\section*{Exponential tails of boron markers in irradiated germanium}

\subsection*{Statement}

A thin boron marker lies at depth $x=0$ in germanium and is irradiated for a time $t$. Depth is measured from the marker, and $c(x,t)$ is the boron density per unit depth divided by the marker dose, so that $\int c\,dx=1$. Substitutional boron turns mobile at the rate $g$, migrates, and becomes substitutional again. One such excursion is called a flight, and its mean projected length is $\lambda$. With
\begin{equation}
\theta=gt,\qquad f(x)=\frac{1}{2\lambda}e^{-|x|/\lambda},
\label{eq:def}
\end{equation}
the following holds under the premises listed below.

\begin{enumerate}
\item For $\theta\ll1$ the marker becomes a remnant spike with exponential tails,
\begin{equation}
c(x,t)=e^{-\theta}\delta(x)+\theta f(x)+\rho(x,t),\qquad
\int|\rho|\,dx\le\tfrac32\theta^2 .
\label{eq:short}
\end{equation}
\item The variance of the complete profile is, for every $t\ge0$,
\begin{equation}
\langle x^2\rangle=2g\lambda^2t .
\label{eq:var}
\end{equation}
\item The complete profile depends on flux and time through $\theta$ alone if $\lambda$ is independent of flux. At equal fluence, two fluxes then give the same profile if and only if they give the same $\theta$.
\end{enumerate}

\subsection*{Premises}

\begin{enumerate}
\item The problem is one-dimensional and the crystal is unbounded on both sides of the marker. At $t=0$ all boron is substitutional and $c(x,0)=\delta(x)$.
\item During irradiation, each substitutional boron atom turns mobile with the constant probability $g$ per unit time, independent of its position and its history.
\item A mobile atom diffuses without drift with diffusivity $D_m$ and returns to a substitutional site with the constant probability $r$ per unit time. The length $\lambda$ is defined by
\begin{equation}
\lambda=\sqrt{D_m/r}.
\label{eq:lambda}
\end{equation}
\item Flights take no time: the limit $r\to\infty$ is taken at fixed $g$ and fixed $\lambda$, so that $D_m=r\lambda^2$ grows with $r$.
\item Boron atoms move independently of one another.
\end{enumerate}

Fourier transforms follow the convention $\hat u(k)=\int_{-\infty}^{\infty}e^{-ikx}u(x)\,dx$.

\subsection*{Proof}

\paragraph{Displacement in one flight.}
The duration $\tau$ of a flight has the probability density $re^{-r\tau}$, because the return rate is constant. For a given $\tau$ the displacement is Gaussian with variance $2D_m\tau$, and its Fourier transform is $e^{-D_mk^2\tau}$. Averaging over the duration gives
\begin{equation}
\int_0^\infty re^{-r\tau}e^{-D_mk^2\tau}\,d\tau
=\frac{r}{r+D_mk^2}=\frac{1}{1+\lambda^2k^2}.
\label{eq:flight}
\end{equation}
The function $f$ of \eqref{eq:def} has the same transform, since
\begin{equation}
\hat f(k)=\frac1\lambda\int_0^\infty e^{-x/\lambda}\cos(kx)\,dx
=\frac{1}{1+\lambda^2k^2}.
\label{eq:fhat}
\end{equation}
The transform determines the distribution, so $f$ is the displacement density of one flight. It does not depend on $r$ at fixed $\lambda$, and it therefore survives the limit of premise 4 unchanged. Its first absolute moment and its second moment are
\begin{equation}
\int|x|f\,dx=\lambda,\qquad \int x^2f\,dx=2\lambda^2 .
\label{eq:moments}
\end{equation}
The first relation identifies $\lambda$ as the mean projected length of a flight. The second shows that the mean square length is twice $\lambda^2$.

\paragraph{Number of flights.}
Let $P_n(t)$ be the probability that an atom has made $n$ flights by time $t$. Since flights take no time, every atom is available for its next flight at once, and
\begin{equation}
\frac{dP_0}{dt}=-gP_0,\qquad
\frac{dP_n}{dt}=g\,(P_{n-1}-P_n)\quad(n\ge1),
\label{eq:master}
\end{equation}
with $P_0(0)=1$ and $P_n(0)=0$ for $n\ge1$. The first equation gives $P_0=e^{-gt}$. Multiplying the second by $e^{gt}$ gives
\begin{equation}
\frac{d}{dt}\left(e^{gt}P_n\right)=g\,e^{gt}P_{n-1}.
\end{equation}
If $e^{gt}P_{n-1}=(gt)^{n-1}/(n-1)!$, integration from zero yields $e^{gt}P_n=(gt)^n/n!$. By induction,
\begin{equation}
P_n=e^{-\theta}\frac{\theta^n}{n!}.
\label{eq:poisson}
\end{equation}

\paragraph{Complete profile.}
Successive flights are independent, so the displacement density after $n$ flights is the $n$-fold convolution $f_n$ of $f$ with itself, where $f_0=\delta$ and $f_1=f$. Hence
\begin{equation}
c(x,t)=e^{-\theta}\sum_{n=0}^{\infty}\frac{\theta^n}{n!}f_n(x).
\label{eq:series}
\end{equation}
A convolution becomes a product under the Fourier transform, so $\hat f_n=(1+\lambda^2k^2)^{-n}$. The sum is then an exponential series:
\begin{equation}
\hat c(k,t)=\exp\left[-\theta+\frac{\theta}{1+\lambda^2k^2}\right]
=\exp\left[-\theta\,\frac{\lambda^2k^2}{1+\lambda^2k^2}\right].
\label{eq:chat}
\end{equation}
For fixed $\lambda$ the profile depends on $g$ and $t$ through $\theta$ alone. The weight of the spike at $x=0$ is $e^{-\theta}$, which decreases strictly with $\theta$. Different values of $\theta$ therefore give different profiles, which proves the third statement.

\paragraph{Short-time form.}
The probability of at least $m\ge1$ flights, $Q_m=\sum_{n\ge m}P_n$, obeys
\begin{equation}
\frac{dQ_m}{d\theta}=e^{-\theta}\frac{\theta^{m-1}}{(m-1)!}
\le\frac{\theta^{m-1}}{(m-1)!},
\qquad\text{so that}\qquad Q_m\le\frac{\theta^m}{m!}.
\label{eq:Qm}
\end{equation}
The derivative follows from \eqref{eq:master} by summing over $n\ge m$, which leaves $P_{m-1}$ after cancellation. Separating the terms with no flight and with one flight in \eqref{eq:series} gives
\begin{equation}
\rho=-\theta\left(1-e^{-\theta}\right)f
+e^{-\theta}\sum_{n\ge2}\frac{\theta^n}{n!}f_n .
\label{eq:rho}
\end{equation}
Each $f_n$ is non-negative and has unit integral. The integrated magnitude of the first part is at most $\theta^2$, because $1-e^{-\theta}\le\theta$. That of the second part is $Q_2\le\theta^2/2$. Their sum is the bound in \eqref{eq:short}, which proves the first statement.

\paragraph{Depth range of the exponential.}
An integrated bound does not by itself fix the accuracy far out in the tail, where $f$ is small. A pointwise bound follows from $f\le1/(2\lambda)$. Convolution with a density of unit integral cannot raise the maximum, so $f_n\le1/(2\lambda)$ for all $n\ge1$. For $x\ne0$, equations \eqref{eq:Qm} and \eqref{eq:rho} then give
\begin{equation}
-\theta\le\frac{c(x,t)-\theta f(x)}{\theta f(x)}
\le\frac{\theta}{2}\,e^{|x|/\lambda}.
\label{eq:pointwise}
\end{equation}
At any fixed depth the relative deviation from the exponential vanishes as $\theta\to0$. At fixed $\theta$, a relative excess of at most $\varepsilon$ is guaranteed for $|x|\le\lambda\ln(2\varepsilon/\theta)$, provided that $2\varepsilon\ge\theta$.

Atoms with two flights contribute the term with $f_2$ in \eqref{eq:series}. For $x>0$ the convolution is split at $y=0$ and $y=x$:
\begin{equation}
\begin{aligned}
f_2(x)&=\frac{1}{4\lambda^2}\int_{-\infty}^{\infty}
e^{-|x-y|/\lambda}e^{-|y|/\lambda}\,dy\\
&=\frac{e^{-x/\lambda}}{4\lambda^2}
\left(\frac\lambda2+x+\frac\lambda2\right)
=\frac{1}{4\lambda}\left(1+\frac{x}{\lambda}\right)e^{-x/\lambda}.
\end{aligned}
\label{eq:f2}
\end{equation}
The three terms in the bracket belong to $y<0$, $0<y<x$ and $y>x$. By symmetry the result holds for $x<0$ with $|x|$ in place of $x$. The two-flight contribution divided by the one-flight contribution is therefore
\begin{equation}
\frac{\theta^2f_2/2}{\theta f}=\frac{\theta}{4}\left(1+\frac{|x|}{\lambda}\right),
\label{eq:ratio}
\end{equation}
which grows linearly with depth.

\paragraph{Variance.}
The mean displacement is zero by symmetry. For small $k$, the logarithm of \eqref{eq:chat} is
\begin{equation}
\ln\hat c=-\theta\lambda^2k^2+\theta\lambda^4k^4+O(k^6).
\end{equation}
The general expansion for a symmetric distribution is $-\kappa_2k^2/2+\kappa_4k^4/24+O(k^6)$, where $\kappa_2$ is the variance and $\kappa_4$ the fourth cumulant. Comparison gives
\begin{equation}
\kappa_2=2\theta\lambda^2,\qquad \kappa_4=24\theta\lambda^4,\qquad
\frac{\kappa_4}{\kappa_2^2}=\frac{6}{\theta}.
\label{eq:cumulants}
\end{equation}
The first relation is \eqref{eq:var}. No expansion in $\theta$ was made, so it holds for all $t\ge0$, and the second statement is proved. The last relation is the excess kurtosis, which is zero for a Gaussian. A Gaussian of the same variance thus has a different shape at every finite $\theta$.

\paragraph{Role of the flight duration.}
The linear variance depends on premise 4. To show this, let $r$ be finite and let $s(x,t)$ and $m(x,t)$ be the substitutional and mobile densities, with $c=s+m$:
\begin{equation}
\frac{\partial s}{\partial t}=-gs+rm,\qquad
\frac{\partial m}{\partial t}=D_m\frac{\partial^2m}{\partial x^2}+gs-rm .
\end{equation}
Integration over $x$ gives the mobile fraction $M=\int m\,dx$ from $dM/dt=g(1-M)-rM$ with $M(0)=0$:
\begin{equation}
M(t)=\frac{g}{g+r}\left[1-e^{-(g+r)t}\right].
\end{equation}
Adding the two equations, multiplying by $x^2$ and integrating twice by parts gives $d\langle x^2\rangle/dt=2D_mM$, where the boundary terms vanish because $m$ decays at large $|x|$. With $D_m=r\lambda^2$,
\begin{equation}
\langle x^2\rangle=\frac{2rg\lambda^2}{g+r}
\left[t-\frac{1-e^{-(g+r)t}}{g+r}\right]
\;\xrightarrow[r\to\infty]{}\;2g\lambda^2t .
\label{eq:finite}
\end{equation}
For finite $r$ and $t>0$ the variance is smaller than $2g\lambda^2t$, since the prefactor is smaller than $2g\lambda^2$ and the bracket is smaller than $t$.

\subsection*{Two fluxes at equal fluence}

Let $\phi$ be the flux and $\Phi=\phi t$ the fluence. The following premises connect $g$ with $\phi$. The beam creates self-interstitials and vacancies in pairs at the rate $G\phi$ per unit volume. Boron turns mobile by reaction with self-interstitials of density $C_I$, so that $g=KC_I$. The density $C_I$ takes its steady value throughout the irradiation and is zero before and after it. The coefficients $G$, $K$, $D_m$ and $r$ are the same at both fluxes, and hence so is $\lambda$. Two loss laws are considered.

If self-interstitials vanish at fixed sinks at the rate $k_sC_I$, the steady state is $G\phi=k_sC_I$, and
\begin{equation}
\theta=\frac{KG\phi}{k_s}\,\frac{\Phi}{\phi}=\frac{KG}{k_s}\,\Phi .
\label{eq:sink}
\end{equation}
The flux cancels, and equal fluences give identical markers.

If the defects vanish by mutual recombination alone, at the rate $k_rC_IC_V$, creation and loss in pairs keep the vacancy density $C_V$ equal to $C_I$. Then $G\phi=k_rC_I^2$, and
\begin{equation}
\theta=K\sqrt{\frac{G\phi}{k_r}}\,\frac{\Phi}{\phi}
=K\Phi\sqrt{\frac{G}{k_r\phi}} .
\label{eq:recomb}
\end{equation}
At equal fluence the lower flux now gives the larger $\theta$, the larger variance and the weaker central spike. Both cases have the form $g\propto\phi^p$, with $p=1$ for sinks and $p=1/2$ for recombination. For two fluxes $\phi_1\neq\phi_2$ at equal fluence,
\begin{equation}
\frac{\theta_2}{\theta_1}=\left(\frac{\phi_2}{\phi_1}\right)^{p-1},
\qquad
p=1+\frac{\ln(\theta_2/\theta_1)}{\ln(\phi_2/\phi_1)} .
\label{eq:p}
\end{equation}
Since the spike weight is $e^{-\theta}$, the two remnant spikes determine $\theta_1$ and $\theta_2$, and with them $p$.

\subsection*{Numerical illustration}

A model boron marker in germanium receives the fluence 1 nm$^{-2}$ at a flux of 0.002 nm$^{-2}$\,s$^{-1}$. A second, identical marker receives the same fluence at 0.02 nm$^{-2}$\,s$^{-1}$. The assumed parameters are $g_1=$ 0.0002 s$^{-1}$ at the lower flux and $\lambda=$ 20 nm at both fluxes. Loss by mutual recombination is also assumed, so the rate at the higher flux is larger by the factor $\sqrt{\phi_2/\phi_1}=$ 3.16.

The tail is evaluated at $|x|=$ 40 nm. With the one-flight and two-flight terms of \eqref{eq:series}, its density is
\begin{equation}
c_{12}(x)=\frac{\theta e^{-\theta}}{2\lambda}e^{-|x|/\lambda}
\left[1+\frac{\theta}{4}\left(1+\frac{|x|}{\lambda}\right)\right].
\label{eq:c12}
\end{equation}
Three or more flights add at most $Q_3/(2\lambda)\le\theta^3/(12\lambda)$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & lower flux & higher flux\\
\hline
Irradiation time (s) & 500 & 50\\
$\theta=gt$ & 0.100 & 0.0316\\
Boron without a flight, $e^{-\theta}$ (\%) & 90.5 & 96.9\\
Root mean square displacement (nm) & 8.94 & 5.03\\
Excess kurtosis, $6/\theta$ & 60 & 190\\
$c_{12}$ at the stated depth (\% of dose per nm) & 0.0329 & 0.0106\\
Bound on omitted terms (\% of $c_{12}$) & 1.3 & 0.12\\
\hline
\end{tabular}
\end{center}

At equal fluence the tail density at this depth is larger at the lower flux by the factor 3.10, while the decay length $\lambda$ of the one-flight tail is the same. Had fixed sinks governed the loss, \eqref{eq:sink} would give $\theta=$ 0.100 at both fluxes, and both markers would have the profile of the lower-flux column. In this model, the difference between the two markers is therefore the signature of recombination-limited self-interstitials.

On a logarithmic scale the two tails are nearly straight and parallel, and the lower flux gives the larger density at every depth shown. The curves are $c_{12}$ from \eqref{eq:c12}, without the central spike, for recombination-limited loss at the fluence 1 nm$^{-2}$, with $g_1=$ 0.0002 s$^{-1}$ and $\lambda=$ 20 nm held fixed.

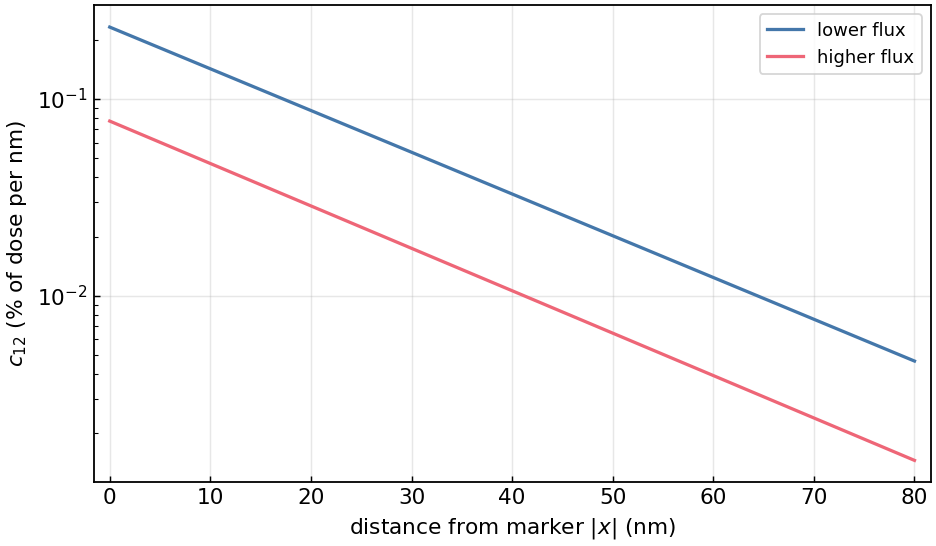

